# Repulsive Dirac comb: bands, weak barriers and strong barriers

This guide derives the energy bands of a particle in a row of equal repulsive delta barriers. At each **Predict** prompt, write down your own next step before reading on.

## 1. Premises and conventions

A particle of mass $m$ moves along $x$ in the potential

$$V(x)=g\sum_{j=-\infty}^{\infty}\delta(x-ja),\qquad g>0 .$$

The strength $g$ has the dimension energy times length, and $a$ is the period. The zero of energy is the constant potential between barriers. The wave function obeys the time-independent Schrödinger equation

$$-\frac{\hbar^2}{2m}\psi''+V\psi=E\psi .$$

By Bloch's theorem the stationary states of the infinite crystal can be chosen to satisfy

$$\psi(x+a)=e^{ika}\psi(x),\qquad k \text{ real},\quad -\pi<ka\le\pi .$$

For $E>0$ define

$$K=\frac{\sqrt{2mE}}{\hbar},\qquad \theta=Ka,\qquad P=\frac{mga}{\hbar^2},\qquad \varepsilon=\frac{\hbar^2}{2ma^2}.$$

Then $E=\varepsilon\theta^2$. Multiplying the definitions of $P$ and $\varepsilon$ gives a relation needed later:

$$4P\varepsilon=\frac{2g}{a}.$$

Two wave numbers are in play. $K$ labels the energy, and $k$ labels the phase gained per period. The task is to connect them.

## 2. What one barrier does

**Predict.** The potential is infinite at $x=ja$. Which of $\psi$ and $\psi'$ can jump there, and by how much?

Integrate the Schrödinger equation from $ja-\eta$ to $ja+\eta$ and let $\eta\to0$. With $\psi$ bounded, the term $E\psi$ contributes nothing in the limit, and the delta function contributes $g\psi(ja)$. Hence

$$\psi'(ja^+)-\psi'(ja^-)=\frac{2mg}{\hbar^2}\,\psi(ja).$$

The slope has a finite jump, so $\psi$ itself is continuous.

Collect the value and the scaled slope just left of barrier $j$ in a vector,

$$v_j=\begin{pmatrix}\psi(ja^-)\\ a\psi'(ja^-)\end{pmatrix}.$$

Multiplying the jump condition by $a$ turns its coefficient into $2mga/\hbar^2=2P$. Crossing the barrier therefore multiplies the vector by

$$S=\begin{pmatrix}1&0\\2P&1\end{pmatrix}.$$

## 3. What one free stretch does

Between barriers $\psi''=-K^2\psi$. With $\xi$ the distance from the barrier just crossed,

$$\psi(\xi)=\psi(0^+)\cos K\xi+\psi'(0^+)\frac{\sin K\xi}{K}.$$

Evaluating this function and its scaled slope at $\xi=a$ gives the matrix

$$T=\begin{pmatrix}\cos\theta&\dfrac{\sin\theta}{\theta}\\ -\theta\sin\theta&\cos\theta\end{pmatrix}.$$

One full period is a barrier followed by a free stretch, so $v_{j+1}=Mv_j$ with

$$M=TS=\begin{pmatrix}\cos\theta+2P\dfrac{\sin\theta}{\theta}&\dfrac{\sin\theta}{\theta}\\ -\theta\sin\theta+2P\cos\theta&\cos\theta\end{pmatrix}.$$

## 4. The dispersion relation

**Predict.** Bloch's theorem demands $v_{j+1}=e^{ika}v_j$. Which two numbers attached to $M$ settle whether this is possible?

They are the determinant and the trace. Since $\det T=\cos^2\theta+\sin^2\theta=1$ and $\det S=1$, we have $\det M=1$. The two eigenvalues of $M$ thus have product 1. If one is $e^{ika}$, the other is $e^{-ika}$, and their sum is $2\cos ka$. This sum equals the trace, so

$$\boxed{\;\cos ka=\cos Ka+P\,\frac{\sin Ka}{Ka}\;}$$

The converse holds too. If the right-hand side lies between $-1$ and $1$, it equals $\cos ka$ for some real $k$. The characteristic equation $\lambda^2-2\lambda\cos ka+1=0$ then has the root $\lambda=e^{ika}$. The corresponding eigenvector, continued from cell to cell, builds a Bloch state. No division by $\sin Ka$ was made, so the relation also holds where $\sin Ka=0$.

**Predict.** Can a repulsive comb have states with $E\le0$?

For $E<0$ put $K=i\kappa$ with $\kappa>0$. The right-hand side becomes $\cosh\kappa a+P\sinh(\kappa a)/(\kappa a)$, which exceeds 1. At $E=0$ its value is $1+P$, which also exceeds 1. Hence every band lies at $E>0$.

## 5. Where the bands begin and end

Write $F(\theta)=\cos\theta+P\sin\theta/\theta$. Energies with $|F|\le1$ are allowed, and the others lie in gaps. Divide the $\theta$ axis into intervals of length $\pi$:

$$\theta=(n-1)\pi+\delta,\qquad 0<\delta\le\pi,\qquad n=1,2,3,\dots$$

The addition theorems give $F=(-1)^{n-1}f$ with

$$f=\cos\delta+\frac{P}{\theta}\sin\delta .$$

**Predict.** We must compare $f$ with $1$ and with $-1$. Which trigonometric identities turn both comparisons into products?

The half-angle formulas do:

$$f-1=2\sin\frac{\delta}{2}\left[\frac{P}{\theta}\cos\frac{\delta}{2}-\sin\frac{\delta}{2}\right],$$

$$f+1=2\cos\frac{\delta}{2}\left[\cos\frac{\delta}{2}+\frac{P}{\theta}\sin\frac{\delta}{2}\right].$$

The second product is positive for $0<\delta<\pi$ and zero at $\delta=\pi$. So $f$ never falls below $-1$ in the interval, and it reaches $-1$ at the right end.

For $0<\delta<\pi$, the first product is positive when $\theta\tan(\delta/2)<P$. The function $\theta\tan(\delta/2)$ rises continuously from 0 to infinity across the interval, because both factors increase. It therefore equals $P$ at one point. To the left of that point lies a gap, and from that point up to $\delta=\pi$ the energies are allowed.

Each interval thus contains one band, with these edges:

- **Bottom of band $n$:** $\theta\tan(\delta/2)=P$, where $\cos ka=(-1)^{n-1}$.
- **Top of band $n$:** $\theta=n\pi$, where $\cos ka=(-1)^n$.

The energy of the top is

$$E_n=\varepsilon(n\pi)^2=\frac{(n\pi\hbar)^2}{2ma^2},$$

whatever the value of $g>0$.

**Predict.** Why does the barrier strength drop out at the top? Look at $M$ for $\theta=n\pi$.

There $T=(-1)^n$ times the unit matrix, so $M=(-1)^nS$. An eigenvector must satisfy $2P\psi=0$, hence $\psi=0$ at every barrier. The state is $\sin(n\pi x/a)$, which has a node at each delta function and does not feel it.

### One energy for each $k$

We still need to know that $f$ runs from 1 to $-1$ without turning back. Its derivative is

$$\frac{df}{d\delta}=-\sin\delta+\frac{P}{\theta}\cos\delta-\frac{P}{\theta^2}\sin\delta .$$

For $\pi/2\le\delta\le\pi$ no term is positive, and the first two do not vanish together. For allowed $\delta<\pi/2$ we have $P/\theta\le\tan(\delta/2)$, so

$$\frac{P}{\theta}\cos\delta\le\tan\frac{\delta}{2}\cos\delta=\frac{\sin\delta\cos\delta}{1+\cos\delta}<\sin\delta .$$

The derivative is negative in both cases. Each band therefore supplies one energy for each $k$, and the energy changes monotonically as $ka$ goes from 0 to $\pi$.

## 6. Weak limit: the gaps

Consider the gap above band $n$. Its lower edge is $\theta=n\pi$. Its upper edge is the bottom of band $n+1$, which we write as $\theta_n=n\pi+\delta_n$ with $0<\delta_n<\pi$. The bottom condition gives

$$\theta_n\tan\frac{\delta_n}{2}=P,\qquad\text{so}\qquad \delta_n=2\arctan\frac{P}{\theta_n}.$$

The gap is

$$\Delta_n=\varepsilon\left[\theta_n^2-(\theta_n-\delta_n)^2\right]=\varepsilon\left(2\theta_n\delta_n-\delta_n^2\right).$$

**Predict.** For $n\pi\gg P$ the angle $\delta_n$ is small. What does the product $\theta_n\delta_n$ approach, and what does that make of $\Delta_n$?

Since $\arctan y\approx y$ for small $y$, the product approaches $2P$. Hence $\Delta_n\to4P\varepsilon=2g/a$.

We can also bound the error. For $y\ge0$,

$$y-\frac{y^3}{3}\le\arctan y\le y,$$

which follows by integrating $1-y^2\le1/(1+y^2)\le1$ from 0. The upper bound gives $\theta_n\delta_n\le2P$. Because $\delta_n^2>0$, it follows that $\Delta_n<4P\varepsilon$. For a lower bound, use

$$2\theta_n\delta_n\ge4P-\frac{4P^3}{3\theta_n^2},\qquad \delta_n^2\le\frac{4P^2}{\theta_n^2}.$$

Subtracting, and replacing $\theta_n$ by the smaller $n\pi$ in the correction, yields

$$\boxed{\;1-\frac{P+P^2/3}{(n\pi)^2}\le\frac{\Delta_n}{2g/a}<1\;}$$

When $n\pi\gg P$, both parts of the correction are small: $P^2/(n\pi)^2$ is the square of a small ratio, and $P/(n\pi)^2$ is that ratio divided by $n\pi$. So

$$\Delta_n\to\frac{2g}{a}\qquad(n\pi\gg P).$$

### The same result from two plane waves

**Predict.** Which two plane waves have equal free energy $E_n$ and are coupled by the comb?

They are $e^{in\pi x/a}$ and $e^{-in\pi x/a}$, whose wave numbers differ by the reciprocal-lattice vector $2\pi n/a$. For any reciprocal-lattice vector $G$, integration over a period containing one barrier gives

$$V_G=\frac1a\int V(x)e^{-iGx}\,dx=\frac{g}{a}.$$

In first-order degenerate perturbation theory the energies are the eigenvalues of

$$\begin{pmatrix}E_n+g/a&g/a\\g/a&E_n+g/a\end{pmatrix},$$

namely $E_n$ and $E_n+2g/a$. The lower one belongs to the sine wave with nodes on the barriers, and it agrees with the band top found in Section 5.

The bottom of the lowest band gives another check. There $\theta\tan(\theta/2)=P$, and for $P\to0$ this becomes $\theta^2/2=P$. The energy is then $2P\varepsilon=g/a$, the spatial average of the potential.

## 7. Strong limit: the bands

Now let $P\gg n\pi$. Each band ends at $\theta=n\pi$, so measure downward from there:

$$\theta=n\pi-\eta,\qquad 0\le\eta<\pi .$$

**Predict.** Before expanding in $\eta$, we need to know that it is small throughout the band. Which earlier condition guarantees this?

The band condition $\theta\tan(\delta/2)\ge P$ does. Here $\delta=\pi-\eta$, so for $\eta>0$ we have $\tan(\delta/2)=\cot(\eta/2)$, and

$$\frac{\eta}{2}\le\tan\frac{\eta}{2}\le\frac{\theta}{P}\le\frac{n\pi}{P}.$$

Thus $\eta\le2n\pi/P$, which is small for the whole band.

Insert $\theta=n\pi-\eta$ into the dispersion relation. With $\cos\theta=(-1)^n\cos\eta$ and $\sin\theta=-(-1)^n\sin\eta$, and with the abbreviation $c=(-1)^n\cos ka$, we get

$$c=\cos\eta-P\,\frac{\sin\eta}{n\pi-\eta}.$$

To first order, $\cos\eta\to1$, $\sin\eta\to\eta$ and $n\pi-\eta\to n\pi$. Solving for $\eta$ gives

$$\eta=\frac{n\pi}{P}(1-c).$$

**Predict.** The energy is $E=E_n(1-\eta/n\pi)^2$. What follows to first order?

The square doubles the small term:

$$\boxed{\;E(k)=E_n\left[1-\frac{2}{P}\bigl(1-(-1)^n\cos ka\bigr)\right]\;}$$

The parenthesis runs from 0 to 2. The top is therefore $E_n$, and the bandwidth is

$$W_n=\frac{4E_n}{P}.$$

Check the sign with $n=1$. The parenthesis is then $1+\cos ka$, which vanishes at $ka=\pi$, where Section 5 put the top of the first band.

Rearranged, the result reads

$$E(k)=E_n\left(1-\frac2P\right)+(-1)^n\,\frac{2E_n}{P}\cos ka .$$

This has the form $\epsilon-2t\cos ka$ of a nearest-neighbour tight-binding band, with $t=(-1)^{n+1}E_n/P$. The hopping amplitude changes sign from one band to the next.

### The next term

Keep $n$ fixed, and set $r=\eta/(n\pi)$ and $s=(1-c)/P$. The relation for $c$ becomes

$$r\,\frac{\sin\eta}{\eta}=\frac{(1-r)(\cos\eta-c)}{P}.$$

Since $\eta$ is of order $1/P$, replacing $\sin\eta/\eta$ and $\cos\eta$ by 1 changes the equation at order $1/P^3$. What remains is $r=(1-r)s$, so $1-r=1/(1+s)$ and

$$E=\frac{E_n}{(1+s)^2}+O(P^{-3})=E_n\left(1-2s+3s^2\right)+O(P^{-3}).$$

**Predict.** At the bottom $s=2/P$. How does the second-order term change the bandwidth?

The width is $E_n(4/P-12/P^2)$, that is

$$W_n=\frac{4E_n}{P}\left(1-\frac3P+O(P^{-2})\right).$$

## 8. Numerical illustration: a step array on gold

Take a model of a Au(788) step array. Electrons in a surface state move freely on the terraces, and each step acts as a delta barrier. The potential depends on the coordinate $x$ across the steps alone, so the motion along the steps separates. We set the wave number along the steps to zero.

The model parameters are assumed: an effective mass of 0.25 free-electron masses, a step spacing of 3.8 nm and a barrier strength of 0.2 eV nm. They give $\varepsilon$ = 10.6 meV, $P$ = 2.49 and $2g/a$ = 105 meV.

**Predict.** Which gap should lie closest to $2g/a$: the first, the second or the third?

Solving $\theta\tan(\delta/2)=P$ numerically for the band bottoms, and using $\theta=n\pi$ for the tops, gives:

| Band $n$ | Bottom (meV) | Top (meV) | Gap above (meV) | Gap divided by $2g/a$ |
|---|---|---|---|---|
| 1 | 36.5 | 104 | 83.0 | 0.788 |
| 2 | 187 | 417 | 96.1 | 0.913 |
| 3 | 513 | 937 | 101 | 0.955 |

The third gap is the closest of the three. The lower bound of Section 6 for its ratio is 0.949, and the tabulated ratio lies between this bound and 1.

The first band of this array is outside the strong limit, since $P<\pi$. To reach that limit, keep the mass and spacing but raise the assumed barrier strength to 2 eV nm, so that $P$ = 24.9. The top of the first band stays at 104 meV. The three values for its width are:

- **Leading formula** $4E_1/P$: 16.7 meV.
- **With the factor** $1-3/P$: 14.7 meV.
- **Numerical root of the edge condition:** 14.8 meV.

The corrected formula is closer to the numerical root than the leading one. In this model, strengthening the barriers has narrowed the first band from 67.7 meV to 14.8 meV while its top stayed fixed.

Strengthening the barriers at fixed mass and spacing moves only the band bottoms, as the plot of the edges of the first two bands against $g$ shows for 0.25 free-electron masses and a spacing of 3.8 nm. Each band lies between its bottom and its top. As $g$ grows, the bottoms rise towards the fixed tops, so both bands narrow and the gap between them widens.

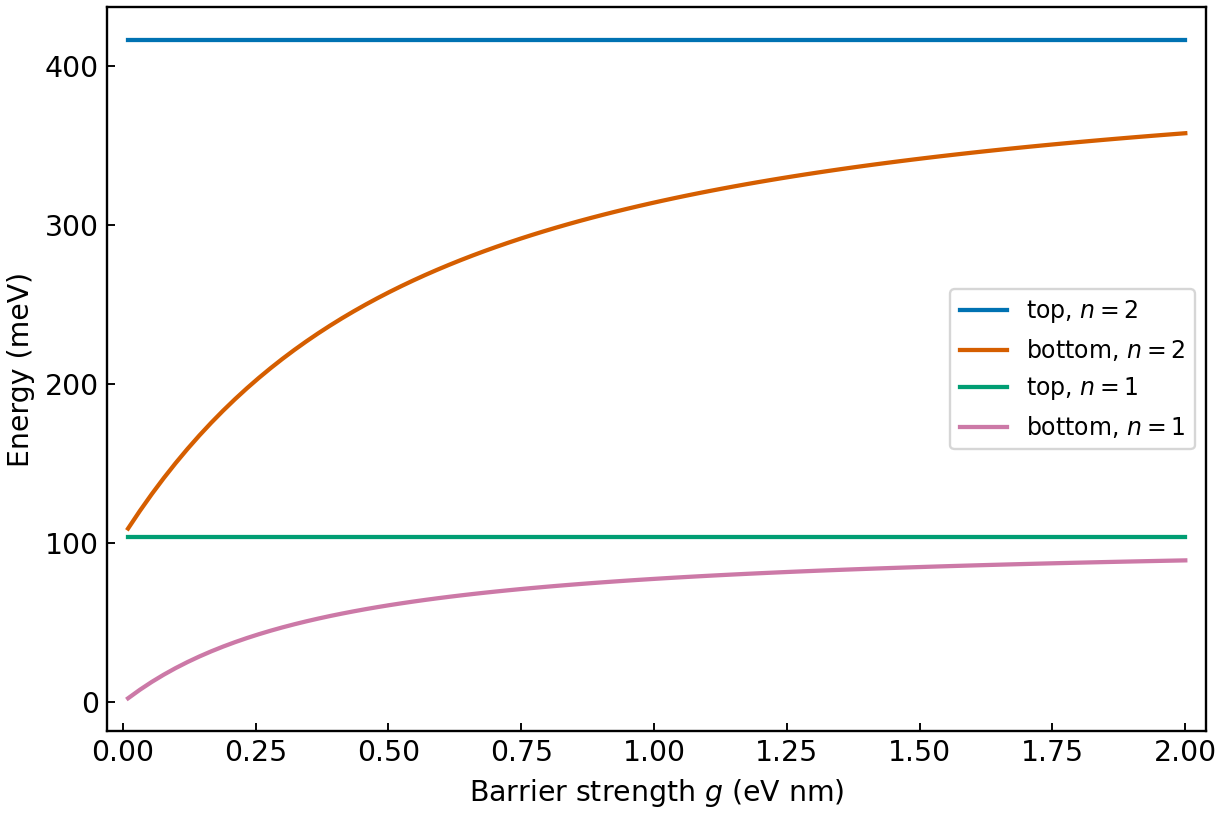

